# The diatomic rovibrational Hamiltonian: scales, limits and crossovers

Two atoms of reduced mass $m$ move at separation $r$ on one Born–Oppenheimer potential $V(r)$, with minimum $V(r_e)=0$. The centre of mass is removed, the electrons carry no angular momentum, and nuclear spin is left out. Rotational constants are energies. For quantum numbers $v$ and $J$, write $n=v+\tfrac12$ and $L=J(J+1)$.

## 1. The radial equation

With the normal coordinate $Q=\sqrt m\,(r-r_e)$, Watson's Hamiltonian for a linear molecule with one stretch and no bend is

$$H=-\frac{\hbar^2}{2}\frac{d^2}{dQ^2}+\frac{\hbar^2L}{2I'}+V,\qquad I'=\frac{(I'')^2}{I_0},\qquad I''=I_0+\tfrac12aQ .$$

It acts on functions normalised with $dQ$. Here $I_0=mr_e^2$, $a$ is the slope $dI/dQ$ of $I=mr^2$ at $Q=0$, and the primes on $I$ are labels.

> **Predict.** $I''$ is linear in $Q$, while $I$ is quadratic. Does $I'$ miss part of $I$?

It misses nothing. Since $I=(\sqrt{I_0}+Q)^2$,

$$a=2\sqrt{I_0},\qquad I''=mr_er,\qquad I'=mr^2 .$$

Changing from $Q$ to $r$ gives

$$-\frac{\hbar^2}{2m}\frac{d^2\chi}{dr^2}+\left[V(r)+\frac{\hbar^2J(J+1)}{2mr^2}\right]\chi=E\chi .$$

The three-dimensional Schrödinger equation gives the same result with $\psi=Y_{JM}\,\chi(r)/r$, because the radial Laplacian turns $\chi/r$ into $r^{-1}d^2\chi/dr^2$. A finite $\psi$ requires $\chi(0)=0$.

## 2. Dimensional analysis

Put $x=(r-r_e)/r_e$ and adopt the Morse potential $V=D(1-e^{-\beta x})^2$. Its curvature defines $\omega$ through $I_0\omega^2=2D\beta^2$.

> **Predict.** How many dimensionless parameters remain?

The quantities $\hbar$, $m$, $r_e$ and $D$ involve three dimensions and so form one group. With $\beta$ and $L$ that makes three. Define

$$B_e=\frac{\hbar^2}{2I_0},\qquad \gamma=\frac{\hbar}{I_0\omega}=\frac{2B_e}{\hbar\omega},\qquad \lambda=\gamma^2L .$$

For the scaled energy $\varepsilon=E/(I_0\omega^2)=\gamma E/\hbar\omega$,

$$-\frac{\gamma^2}{2}\frac{d^2\chi}{dx^2}+w\chi=\varepsilon\chi,\qquad w=u+\frac{\lambda}{2(1+x)^2},$$

$$u=\frac{(1-e^{-\beta x})^2}{2\beta^2}=\frac{x^2}{2}-\frac{\beta x^3}{2}+\dots$$

Thus $\gamma$ sets the size of quantum effects, $\lambda$ the centrifugal load, and $1/\beta$ the range of the well in units of $r_e$.

## 3. Small and large displacement

The coefficient of $L$ in the radial equation is

$$B(r)=\frac{B_e}{(1+x)^2}=B_e\,(1-2x+3x^2-\dots).$$

> **Predict.** $B(r)$ is smooth for every positive $r$. Does this series converge for every stretch?

No: the pole at $r=0$ limits convergence to $|x|<1$. Stopping after $3x^2$ leaves the remainder $-B_ex^3(4+3x)/(1+x)^2$. For $x>1$ the convergent expansion is $B_ex^{-2}(1-2/x+\dots)$, so the crossover lies at $r=2r_e$.

## 4. Small and large $\gamma$

At fixed potential, $\gamma\propto m^{-1/2}$. For small $\gamma$ and fixed $v$, the harmonic term of $u$ gives $\varepsilon=\gamma n$ and $\langle x^2\rangle=\gamma n$.

To obtain the correction, set $J=0$ and take as a premise that the wall at $x=-1$ is moved to $-\infty$. Morse's spectrum on the whole line is

$$E=\hbar\omega\left(n-\frac{n^2}{2N}\right),\qquad n<N=\frac{1}{\gamma\beta^2}=\frac{2D}{\hbar\omega}.$$

The relative correction is $n/2N$. The ladder is nearly harmonic for $n\ll N$, and its spacing closes as $n$ approaches $N$.

Equivalently, $E/D=1-(1-n/N)^2$. The outer turning point therefore reaches $x=1$, the convergence limit of section 3, at

$$n_1=N\left[1-\sqrt{1-(1-e^{-\beta})^2}\right].$$

> **Predict.** Does a bound state survive when $\gamma$ becomes large?

The lowest level is bound by $\hbar\omega(N-\tfrac12)^2/2N$, which vanishes quadratically at $\gamma=2/\beta^2$. By the variational principle, restoring the wall or adding rotation cannot lower a level. Hence the radial equation has no bound state for $\gamma\ge2/\beta^2$.

## 5. Slow rotation: small $\lambda$

The minimum $x_0$ of $w$ satisfies $du/dx=\lambda/(1+x)^3$, so $x_0=\lambda+O(\lambda^2)$. Substitution gives

$$w(x_0)=\frac\lambda2-\frac{\lambda^2}{2}+\frac{3-\beta}{2}\lambda^3+\dots,\qquad \left.\frac{d^2w}{dx^2}\right|_{x_0}=1-3(\beta-1)\lambda+\dots$$

Oscillation about $x_0$ adds $\gamma n$ times the square root of this curvature. Including the anharmonic term of section 4,

$$E\simeq\hbar\omega n-\beta^2B_en^2+(B_e-\alpha_en)L-D_JL^2,$$

$$\alpha_e=3(\beta-1)\gamma B_e,\qquad D_J=\gamma^2B_e .$$

This series assumes small $\gamma$ and $\lambda$ at fixed $v$ and $\beta$. It omits terms in $\varepsilon$ of orders $\gamma^2\lambda$, $\gamma\lambda^2$ and $\lambda^3$. At fixed potential, $\hbar\omega$, $B_e$, $\alpha_e$ and $D_J$ scale as $m^{-1/2}$, $m^{-1}$, $m^{-3/2}$ and $m^{-2}$.

> **Predict.** Why does $\alpha_e$ change sign at $\beta=1$?

Two terms of $B(r)$ compete. At $J=0$ the mean force vanishes, so to leading order $\langle x\rangle=\tfrac32\beta\langle x^2\rangle$. The term $-2x$ then contributes $-3\beta\gamma n$ to $\langle B\rangle/B_e$, while $3x^2$ contributes $+3\gamma n$. Spreading wins for $\beta<1$, and lengthening wins for $\beta>1$.

> **Predict.** When the rotational energy reaches $\hbar\omega$, is the rotor strongly distorted?

Not if $\gamma$ is small. The condition $B_eL=\hbar\omega$ gives $J\approx\sqrt{2/\gamma}$. There the relative distortion $D_JL/B_e=\lambda$ equals $2\gamma$.

## 6. Fast rotation, and the limits of $\beta$

The slope of the effective potential is

$$\frac{dw}{dx}=\frac{g-\lambda}{(1+x)^3},\qquad g=\frac1\beta\left(1+\frac t\beta\right)^3f(t),$$

with $t=\beta x$ and $f=e^{-t}(1-e^{-t})$. For $-1<x<0$, $g$ is negative. For $t>0$, $\ln g$ is concave and $g$ vanishes at both ends, so $g$ has a single maximum $\lambda_c$, located where

$$\frac{3}{\beta+t}=\frac{1-2e^{-t}}{1-e^{-t}} .$$

For $0<\lambda<\lambda_c$ there are a well and a barrier, which merge at $\lambda_c$. Beyond it $w$ falls monotonically and binds nothing. The well therefore disappears near $J=\sqrt{\lambda_c}/\gamma$, which scales as $m^{1/2}$. The crossover $\sqrt{2/\gamma}$ scales as $m^{1/4}$.

> **Predict.** How does $\lambda_c$ vary for narrow and for wide wells?

In each limit, the first correction follows from evaluating $g$ at the leading-order maximum.

For **large $\beta$**, $f$ peaks at $t=\ln2$ with value $1/4$, so

$$\lambda_c=\frac1{4\beta}\left[1+\frac{3\ln2}{\beta}+O(\beta^{-2})\right].$$

For **small $\beta$**, write $g=\beta^{-4}(t+\beta)^3f$. The function $t^3f$ peaks at $t_0$ = 3.14 with value $C$ = 1.28, so

$$\lambda_c=\frac{C}{\beta^4}\left[1+\frac{3\beta}{t_0}+O(\beta^2)\right].$$

The leading terms cross at $\beta=(4C)^{1/3}$ = 1.72.

## 7. Numbers for a model of Na₂

Give each atom the mass 22.99 amu, so that $m$ is half of this. Assume $r_e$ = 3.0 Å, $\hbar\omega/hc$ = 160 cm⁻¹ and $D/hc$ = 6000 cm⁻¹. The following results belong to this model.

| Quantity | Value |
|---|---|
| $\gamma$ | 0.00204 |
| $\beta$ | 2.56 |
| $B_e/hc$ | 0.163 cm⁻¹ |
| $\alpha_e/hc$ | 0.00155 cm⁻¹ |
| $D_J/hc$ | 6.76 × 10⁻⁷ cm⁻¹ |
| Harmonic zero-point spread of $x$, $\sqrt{\gamma/2}$ | 0.0319 |
| Number of whole-line levels at $J=0$ | 75 |
| $n_1$ | 46.1 |
| $\sqrt{2/\gamma}$ | 31.3 |

The model lies in the small-$\gamma$ regime, a factor 150 below the binding threshold. Since $\beta>1$, vibration lowers its rotational constant.

Its $\beta$ is within a factor of two of the crossover in section 6. The two-term forms for large and small $\beta$ give $\lambda_c$ = 0.177 and 0.103. Both fall short of the value 0.271 obtained by solving the maximum condition numerically. The last $J$ with a well is 254.

The two-term forms for small and large $\beta$ are compared in the figure with the numerical $\lambda_c$, the load above which the well disappears, which depends on $\beta$ alone. Each form approaches the numerical curve from below in its own limit. Both fall clearly short near the crossover at $\beta$ = 1.72, and the Na₂ model, with $\beta$ = 2.56, lies in this region.

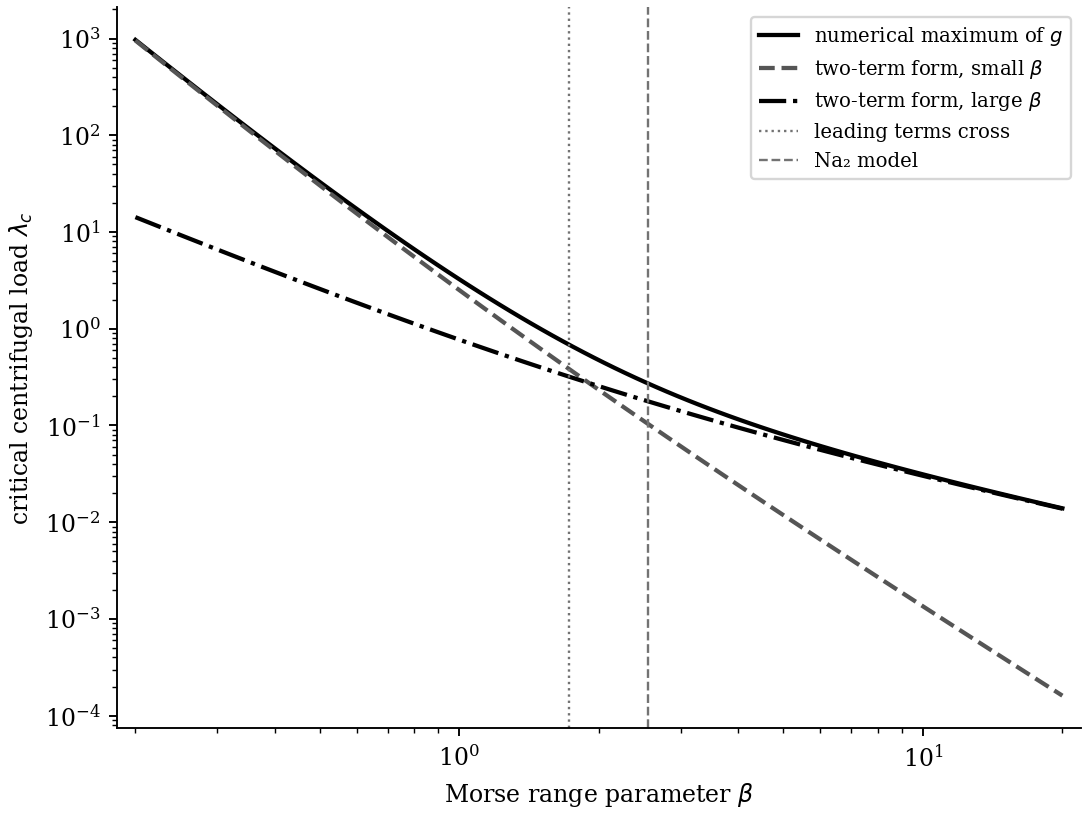

> **Predict.** As $J$ rises, will the rigid rotor with harmonic vibration lie above or below the true level?

It will lie above, because both $-\alpha_enL$ and $-D_JL^2$ are negative. The table compares $E/hc$ in cm⁻¹ for $v=0$ with a numerical diagonalisation of the radial equation.

| $J$ | $\lambda$ | $\hbar\omega/2+B_eL$ | Series of section 5 | Numerical |
|---|---|---|---|---|
| 0 | 0 | 80.00 | 79.73 | 79.73 |
| 30 | 0.00386 | 231.54 | 229.97 | 229.97 |
| 100 | 0.0419 | 1725.76 | 1648.70 | 1649.78 |
| 150 | 0.0940 | 3770.74 | 3406.09 | 3417.26 |

In the last row the series lies 11.2 cm⁻¹ below the numerical level. The omitted term $I_0\omega^2(3-\beta)\lambda^3/2$ amounts to 14.4 cm⁻¹, which accounts for the sign and the order of magnitude of that difference.